# Energy phase space of a two-body collision and the lifetime law

A quasiparticle near the Fermi surface leaves its state by colliding with a second one, and the Pauli principle restricts the energies of the partner and of the two products. Counting the allowed energies gives the lifetime $\tau(\varepsilon,T)$ as a function of excitation energy and temperature. At each prompt marked **Predict**, write down an answer before reading on.

## Premises and conventions

1. **The liquid.** Spin-1/2 quasiparticles form a homogeneous, isotropic, three-dimensional Fermi liquid in a large volume $V$, with Fermi wave number $k_F$ and effective mass $m^*$. Energies are measured from the chemical potential, so that $\varepsilon=\hbar^2k_F(k-k_F)/m^*$ near the Fermi surface. We define $E_F=\hbar^2k_F^2/2m^*$ and the density of states per spin and unit volume, $N_0=m^*k_F/2\pi^2\hbar^2$.
2. **The collisions.** Two quasiparticles of opposite spin scatter, $1+2\to3+4$, conserving energy and total wave vector. States 1 and 3 have one spin, and states 2 and 4 have the other. The matrix element is $U/V$, with $U$ a real constant, for both the collision and its reverse. The dimensionless coupling is $u=N_0U$.
3. **The kinetics.** Occupations obey the Boltzmann equation with golden-rule rates. Each initial state contributes its occupation as a factor, and each final state contributes one minus its occupation.
4. **The disturbance.** State 1, of energy $\varepsilon$, is taken out of equilibrium. All other states keep the Fermi occupation $n_i=n(\varepsilon_i)$, where $n(\varepsilon)=1/(e^{\varepsilon/k_BT}+1)$. The lifetime $\tau$ is the decay time of the excess occupation of state 1.
5. **Low energy.** We take $|\varepsilon|\ll E_F$ and $k_BT\ll E_F$ and work to leading order. Every factor other than the occupations and the energy delta function is evaluated on the Fermi surface, and the energy integrals run over the whole real axis.

## Step 1: Identify the rate that sets the lifetime

Let $p$ be the occupation of state 1. Collisions empty the state when it is occupied and fill it when it is empty:

$$\frac{dp}{dt}=-p\,\Gamma_{\rm out}+(1-p)\,\Gamma_{\rm in}.\tag{1}$$

With $\mathbf k_4=\mathbf k_1+\mathbf k_2-\mathbf k_3$, the golden rule gives

$$\Gamma_{\rm out}=\frac{2\pi}{\hbar}\frac{U^2}{V^2}\sum_{\mathbf k_2,\mathbf k_3}\delta(\varepsilon+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,n_2(1-n_3)(1-n_4).\tag{2}$$

States 3 and 4 have different spins, so the sum counts each final state once. The rate $\Gamma_{\rm in}$ is the same sum with the occupation factor $(1-n_2)n_3n_4$ of the reverse collision.

> **Predict.** Does an excess occupation of state 1 decay at the rate $\Gamma_{\rm out}$, at $\Gamma_{\rm out}-\Gamma_{\rm in}$, or at $\Gamma_{\rm out}+\Gamma_{\rm in}$?

Write $n$ for $n(\varepsilon)$. The Fermi function obeys $(1-n)/n=e^{\varepsilon/k_BT}$, so for an energy-conserving collision

$$\frac{(1-n)(1-n_2)\,n_3n_4}{n\,n_2(1-n_3)(1-n_4)}=e^{(\varepsilon+\varepsilon_2-\varepsilon_3-\varepsilon_4)/k_BT}=1.$$

Summing over collisions gives the detailed-balance relation

$$n\,\Gamma_{\rm out}=(1-n)\,\Gamma_{\rm in}.\tag{3}$$

Now put $p=n+\delta p$ in Eq. (1). The terms without $\delta p$ cancel by Eq. (3), leaving

$$\frac{d\,\delta p}{dt}=-\frac{\delta p}{\tau},\qquad \frac1\tau=\Gamma_{\rm out}+\Gamma_{\rm in}.\tag{4}$$

The rates add because an excess occupation both increases the flow out of the state and blocks part of the flow into it.

## Step 2: Separate directions from energies

For large $V$ the sums become integrals. We restore $\mathbf k_4$ as an integration variable by means of a delta function:

$$\frac1{V^2}\sum_{\mathbf k_2,\mathbf k_3}\to\int\frac{d^3k_2\,d^3k_3\,d^3k_4}{(2\pi)^6}\,\delta^3(\mathbf k_1+\mathbf k_2-\mathbf k_3-\mathbf k_4).$$

By premise 5, each volume element is $d^3k=(m^*k_F/\hbar^2)\,d\varepsilon\,d\Omega$, where $d\Omega$ is the element of solid angle, and all four vectors in the delta function have length $k_F$. The directions then enter through an integral that is independent of the energies,

$$A=\int d\Omega_2\,d\Omega_3\,d\Omega_4\;\delta^3(\mathbf k_1+\mathbf k_2-\mathbf k_3-\mathbf k_4).$$

> **Predict.** Use dimensions to find how $A$ depends on $k_F$. At fixed $U$ and $m^*$, does $k_F$ survive in the prefactor of the rate?

Two vectors of length $k_F$ at an angle $\theta$ have a sum of length $Q$, with $Q^2=2k_F^2(1+\cos\theta)$. With one vector held fixed, the directions of the other that put $Q$ in an interval $dQ$ fill the solid angle $2\pi\,|d\cos\theta|=2\pi Q\,dQ/k_F^2$.

For the pair 3, 4, the direction of the first vector supplies a further factor $4\pi$. By isotropy the resulting weight $8\pi^2Q\,dQ/k_F^2$ is spread evenly over a shell of volume $4\pi Q^2dQ$. Dividing the weight by this volume gives

$$\int d\Omega_3\,d\Omega_4\,\delta^3(\mathbf Q-\mathbf k_3-\mathbf k_4)=\frac{2\pi}{k_F^2Q},\qquad 0<Q<2k_F.$$

Set $\mathbf Q=\mathbf k_1+\mathbf k_2$ and use the same solid-angle element for $\mathbf k_2$:

$$A=\int_0^{2k_F}\frac{2\pi Q\,dQ}{k_F^2}\,\frac{2\pi}{k_F^2Q}=\frac{8\pi^2}{k_F^3}.$$

This cancels the factor $k_F^3$ from the three volume elements. The rates become $\Gamma_{\rm out}=CI_{\rm out}$ and $\Gamma_{\rm in}=CI_{\rm in}$, with

$$C=\frac{2\pi}{\hbar}\frac{U^2}{(2\pi)^6}\left(\frac{m^*k_F}{\hbar^2}\right)^3A=\frac{m^{*3}U^2}{4\pi^3\hbar^7}=\frac{\pi u^2}{2\hbar E_F}.\tag{5}$$

The last form follows from $U=u/N_0$ and the definition of $E_F$. The dependence on $\varepsilon$ and $T$ lies in the two energy integrals

$$I_{\rm out}=\int d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4\,\delta(\varepsilon+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,n_2(1-n_3)(1-n_4),$$

$$I_{\rm in}=\int d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4\,\delta(\varepsilon+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,(1-n_2)\,n_3n_4.$$

## Step 3: Count the states at zero temperature

> **Predict.** Take $T=0$ and $\varepsilon>0$. What region of the $(\varepsilon_2,\varepsilon_3)$ plane contributes to $I_{\rm out}$, and what is its area?

The partner must be occupied, so $\varepsilon_2<0$. Both final states must be empty, so $\varepsilon_3>0$ and $\varepsilon_4=\varepsilon+\varepsilon_2-\varepsilon_3>0$. These inequalities define a right triangle with two sides of length $\varepsilon$:

$$I_{\rm out}=\int_{-\varepsilon}^0d\varepsilon_2\int_0^{\varepsilon+\varepsilon_2}d\varepsilon_3=\frac{\varepsilon^2}{2}.\tag{6}$$

The square arises because two energies are free and each is confined to a range proportional to $\varepsilon$. The reverse collision would need $\varepsilon_2>0$ and $\varepsilon_3,\varepsilon_4<0$, which contradicts energy conservation for $\varepsilon>0$. Hence $I_{\rm in}=0$ here.

## Step 4: Integrate over the partner at finite temperature

For $T>0$ introduce $x=\varepsilon/k_BT$, $x_i=\varepsilon_i/k_BT$ and the functions

$$f(x)=\frac1{e^x+1},\qquad b(x)=\frac1{e^x-1}.$$

They satisfy $f(-x)=1-f(x)$ and $b(-x)=-1-b(x)$. Three differentials and one delta function give $I_{\rm out}=(k_BT)^2J(x)$, where $J$ is dimensionless.

The integrand of $J$ is $f(x_2)f(-x_3)f(-x_4)$, and its three arguments have the fixed sum $-x$. Far from the origin at least one argument is therefore large and positive, and the integrand falls exponentially. The integral converges, and since the integrand is positive we may integrate in any order.

Let $w=x-x_3$ be the scaled energy given to the partner. The delta function sets $x_4=x_2+w$, and $1-f(x_3)=f(w-x)$. Writing $y$ for $x_2$,

$$J(x)=\int_{-\infty}^{\infty}dw\,f(w-x)\,G(w),\qquad G(w)=\int_{-\infty}^{\infty}dy\,f(y)\,[1-f(y+w)].$$

> **Predict.** The function $G(w)$ counts the partners that can take up the energy $w$. How does it behave for large positive $w$? Does it vanish for negative $w$?

Putting the two Fermi functions over a common denominator shows that

$$f(y)-f(y+w)=(1-e^{-w})\,f(y)\,[1-f(y+w)].$$

Integrate the left side from $-L$ to $L$ and shift the variable in its second term. Two end pieces remain:

$$\int_{-L}^{-L+w}f(y)\,dy-\int_L^{L+w}f(y)\,dy\;\longrightarrow\;w\qquad(L\to\infty),$$

because $f$ tends to 1 at the lower end and to 0 at the upper end. Therefore

$$G(w)=\frac{w}{1-e^{-w}},\tag{7}$$

with $G(0)=1$ by continuity. For large positive $w$, $G$ approaches $w$, the depth of the layer of the Fermi sea from which a partner can be lifted. For negative $w$ it stays positive and decays as $|w|e^{-|w|}$: a thermally excited partner can give energy to quasiparticle 1.

## Step 5: Integrate over the energy transfer

The remaining integrand is $w\,f(w-x)/(1-e^{-w})$. To turn the product into a sum, add a Fermi and a Bose function:

$$f(w-x)+b(w)=\frac{e^w+e^{w-x}}{(e^{w-x}+1)(e^w-1)}=(1+e^{-x})\,\frac{f(w-x)}{1-e^{-w}}.$$

> **Predict.** Which factor can now be taken outside the $w$ integral, and what does it say about state 1?

The factor is $1/(1+e^{-x})=1-f(x)$, the equilibrium probability that state 1 is empty. Thus

$$J(x)=[1-f(x)]\,K(x),\qquad K(x)=\int_{-\infty}^{\infty}w\,[f(w-x)+b(w)]\,dw.\tag{8}$$

On the negative half-axis replace $w$ by $-w$. The reflection rules for $f$ and $b$ give

$$-w\,[f(-w-x)+b(-w)]=w\,[f(w+x)+b(w)],$$

so that

$$K(x)=\int_0^\infty w\,[f(w-x)+f(w+x)+2b(w)]\,dw.$$

Each term now converges separately, and $K$ is even in $x$.

> **Predict.** Equation (6) requires $K$ to grow as $x^2/2$ for large $x$. Guess $K'(x)$, then check the guess by differentiating under the integral.

The differentiated integrand decays exponentially, so differentiation under the integral is allowed. An integration by parts, whose boundary terms vanish, gives

$$K'(x)=\int_0^\infty[f(w-x)-f(w+x)]\,dw=\ln(1+e^x)-\ln(1+e^{-x})=x.$$

Hence $K(x)=K(0)+x^2/2$ for all $x$. To find the constant, expand $f$ and $b$ in powers of $e^{-w}$ and use $\int_0^\infty we^{-jw}dw=1/j^2$:

$$\int_0^\infty wf(w)\,dw=\sum_{j=1}^\infty\frac{(-1)^{j+1}}{j^2}=\frac{\pi^2}{12},\qquad\int_0^\infty w\,b(w)\,dw=\sum_{j=1}^\infty\frac1{j^2}=\frac{\pi^2}{6}.$$

Each integral occurs twice in $K(0)$, so $K(0)=\pi^2/6+\pi^2/3=\pi^2/2$ and

$$K(x)=\frac{x^2+\pi^2}{2}.$$

Restoring the units in Eq. (8),

$$I_{\rm out}=\frac{\varepsilon^2+\pi^2(k_BT)^2}{2}\,[1-n(\varepsilon)].\tag{9}$$

## Step 6: Add the reverse collisions

> **Predict.** Find $I_{\rm in}$ without a new integration. Does a Fermi function survive in $I_{\rm out}+I_{\rm in}$?

Detailed balance, Eq. (3), gives $I_{\rm in}=I_{\rm out}\,n/(1-n)$, or

$$I_{\rm in}=\frac{\varepsilon^2+\pi^2(k_BT)^2}{2}\,n(\varepsilon).\tag{10}$$

The factors $1-n$ and $n$ add to one. The **energy phase space of a two-body collision** is therefore

$$\begin{aligned}&\int d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4\,\delta(\varepsilon+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,\big[n_2(1-n_3)(1-n_4)+(1-n_2)n_3n_4\big]\\&\qquad=\frac{\varepsilon^2+\pi^2(k_BT)^2}{2}.\end{aligned}\tag{11}$$

Combining it with Eqs. (4) and (5) gives the **lifetime law**, valid under premises 1 to 5:

$$\boxed{\;\frac1{\tau(\varepsilon,T)}=\frac{\pi u^2}{4\hbar E_F}\,\big[\varepsilon^2+\pi^2(k_BT)^2\big]\;}\tag{12}$$

The separate rates are

$$\Gamma_{\rm out}=\frac{1-n(\varepsilon)}{\tau},\qquad\Gamma_{\rm in}=\frac{n(\varepsilon)}{\tau}.\tag{13}$$

## Consequences

> **Predict.** If you took $1/\Gamma_{\rm out}$ for the lifetime, what error would you make at $\varepsilon=0$? What would you conclude about a hole at $T=0$?

**On the Fermi surface** $n=1/2$. The two rates are equal, and $1/\Gamma_{\rm out}$ is twice the lifetime.

**Particles and holes** at the same $|\varepsilon|$ have the same lifetime, since Eq. (12) is even in $\varepsilon$. As $T\to0$, a particle with $\varepsilon>0$ decays through $\Gamma_{\rm out}=C\varepsilon^2/2$, in agreement with Eq. (6). For a hole, with $\varepsilon<0$, $\Gamma_{\rm out}$ vanishes and the whole decay comes from $\Gamma_{\rm in}$, which refills the state.

The rates $\Gamma_{\rm out}$ and $\Gamma_{\rm in}$ and their sum $1/\tau$ are plotted in units of $1/\tau(0,T)$ against $x=\varepsilon/k_BT$ at a fixed temperature $T>0$. The two rates are mirror images that cross on the Fermi surface, where each supplies half of the total, and they add to the parabola $1+x^2/\pi^2$. A few $k_BT$ above the Fermi surface nearly all of the decay comes from $\Gamma_{\rm out}$, and a few $k_BT$ below it nearly all comes from $\Gamma_{\rm in}$.

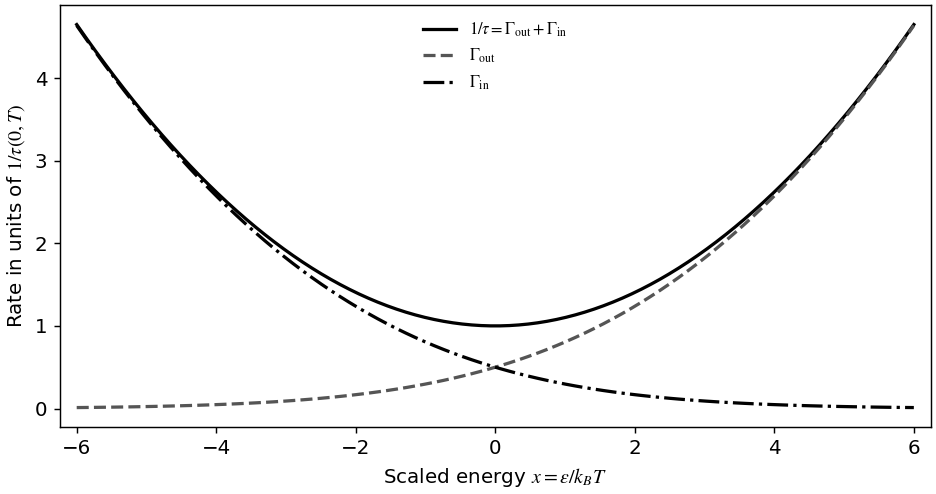

**The width** $\hbar/\tau$ shrinks faster than the energy scale $E=\sqrt{\varepsilon^2+\pi^2(k_BT)^2}$. Their ratio is $\pi u^2E/4E_F$, which tends to zero with $E$. Quasiparticles thus become sharp as the Fermi surface is approached at low temperature.

## Numerical illustration: a model of n-doped SrTiO₃

Take an electron density $n_e$ of 4 × 10¹⁸ cm⁻³. Represent the conduction electrons by one isotropic band centred at $\mathbf k=0$, with an assumed mass ratio $m^*/m_e$ of 2 and an assumed coupling $u$ of 0.5. The energies and lifetimes below belong to this model and are not measured properties of the material.

Filling a Fermi sphere with both spins gives $k_F=(3\pi^2n_e)^{1/3}$, which is 0.491 nm⁻¹. The Fermi energy is then 4.59 meV, and $E_F/k_B$ is 53.3 K.

For the lattice take a cubic cell of edge $a$ equal to 3.905 Å, the compiled room-temperature value for SrTiO₃ (listed by Zhang 2017). The shortest nonzero reciprocal lattice vector has length $2\pi/a$, or 16.1 nm⁻¹. On the Fermi surface $|\mathbf k_1+\mathbf k_2-\mathbf k_3-\mathbf k_4|$ is at most $4k_F$, or 1.96 nm⁻¹, which is smaller. These collisions therefore cannot transfer a reciprocal lattice vector, in accord with premise 2.

Compare a state at $\varepsilon=0$ with one at an energy $\varepsilon_0$ of 0.5 meV, for which $\varepsilon_0/E_F$ is 0.109.

> **Predict.** The temperature rises from 1 K to 10 K. By what factor does $\tau(0,T)$ fall? Is the factor larger or smaller for $\tau(\varepsilon_0,T)$?

The table evaluates the leading-order results, Eqs. (12) and (13). Its second column is the thermal expansion parameter of premise 5.

| $T$ (K) | $k_BT/E_F$ | $\tau(0,T)$ (ps) | $\tau(\varepsilon_0,T)$ (ps) | $1-n(\varepsilon_0)$ | $1/\Gamma_{\rm out}(\varepsilon_0,T)$ (ps) |
|---|---|---|---|---|---|
| 1 | 0.0188 | 210 | 47.6 | 0.997 | 47.8 |
| 2 | 0.0375 | 52.5 | 28.4 | 0.948 | 29.9 |
| 5 | 0.0938 | 8.41 | 7.40 | 0.761 | 9.71 |
| 10 | 0.188 | 2.10 | 2.03 | 0.641 | 3.17 |

On the Fermi surface the lifetime follows $T^{-2}$ and falls by a factor of 100. At $\varepsilon_0$ it falls by the smaller factor 23.4, because the term $\varepsilon_0^2$ in Eq. (12) does not change with temperature. The two terms are equal at $T=\varepsilon_0/\pi k_B$, which is 1.85 K. Below this temperature the excitation energy supplies the larger part of the rate, and above it the thermal term does.

The time $1/\Gamma_{\rm out}$ exceeds the lifetime by the factor $1/[1-n(\varepsilon_0)]$. This factor is 1.003 at 1 K, where the state is almost empty in equilibrium, and 1.560 at 10 K, where the reverse collisions supply a fraction 0.359 of the decay rate.